In reactive sputtering, ions knock metal atoms off a target while a reactive gas, such as oxygen, turns the growing film into a compound. The gas also reacts with the target itself. This is called poisoning, and it slows deposition, because the compound gives up metal atoms far less readily than the bare metal does.

The gas supplied leaves the chamber in two ways: it is bound by the surfaces or carried off by the pump. Fresh metal binds gas well. As the pressure rises, however, the target becomes covered with compound and sends out less metal, so less fresh metal reaches the walls to bind gas. Beyond a certain pressure, the surfaces therefore take up less gas when offered more.

A pump works against this feedback, since the amount it removes grows in proportion to the pressure. The **critical pumping speed** $S_c$ is the speed at which it just compensates for the steepest loss of uptake. Above $S_c$, each gas flow has a single steady state. Below it, some flows have several, and the process shows hysteresis: it jumps between a fast metallic state and a slow poisoned one, at different flows on the way up and on the way down.

The example below comes from Berg's steady-state model, with inputs close to those used for titanium dioxide. Flows are in sccm, standard cubic centimetres per minute.

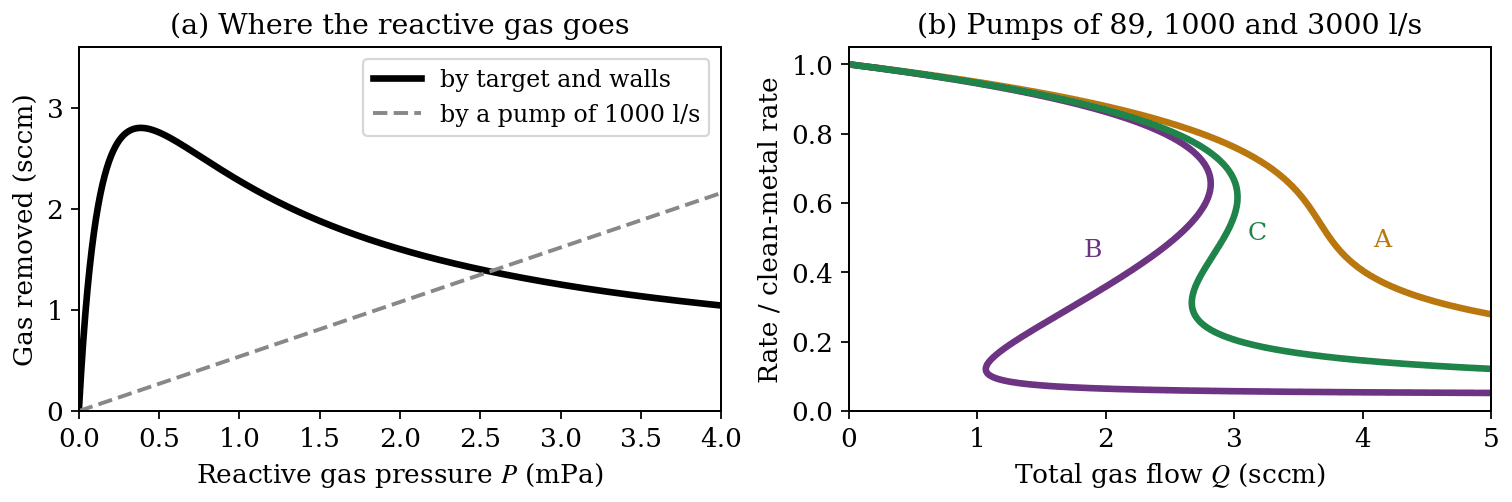

The critical speed is not plotted, but it can be estimated from panel (a) with a ruler. What matters is how the slopes of the two curves compare. The point where they cross only marks the pressure at which surfaces and pump remove equal amounts.

1. **Calibrate the pump.** The dashed line climbs to about 2.15 sccm at 4 mPa, a slope of about 0.54 sccm per mPa. This belongs to 1000 l/s, and the slope is proportional to the pumping speed.
2. **Find the steepest fall.** Lay the ruler along the black curve where it descends most sharply, between 0.5 and 1 mPa. Extend this tangent and read how far it drops over 1 mPa. Call the drop per mPa $m$, taken as positive.
3. **Scale the pump until the slopes balance:**

$$S_c \approx 1000\ \text{l/s}\times\frac{m}{0.54\ \text{sccm/mPa}}$$

Panel (b) provides an independent check. Along each curve the pressure increases from the upper left end onwards. Where a curve turns back to the left, a higher pressure goes with a smaller total flow $Q$. Such states cannot be held at a fixed flow: a small rise in pressure lowers the total removal, gas accumulates, and the pressure rises further. A stronger pump shrinks this backward stretch and finally abolishes it. Matching the three pumps to the letters on this basis shows which two speeds must enclose $S_c$, and the ruler estimate should fall between them. The model's own value is about 1890 l/s; an error of one or two hundred l/s is normal for a tangent drawn by eye.

Stability is paid for in gas. At 0.75 mPa, close to the steepest fall, the surfaces take up about 2.5 sccm and the dashed line stands at about 0.4 sccm. A pump of 3000 l/s would remove three times as much as the dashed line shows, 1.2 sccm, which is roughly a third of the total supply of 3.7 sccm. With the pump of 89 l/s, the share lost at the same pressure is only between 1 and 2 per cent. The pump that makes the process steady does so by throwing away a substantial part of the gas, so that the total removal keeps rising even while the surfaces bind less.

The calculation behind this took 0.15 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
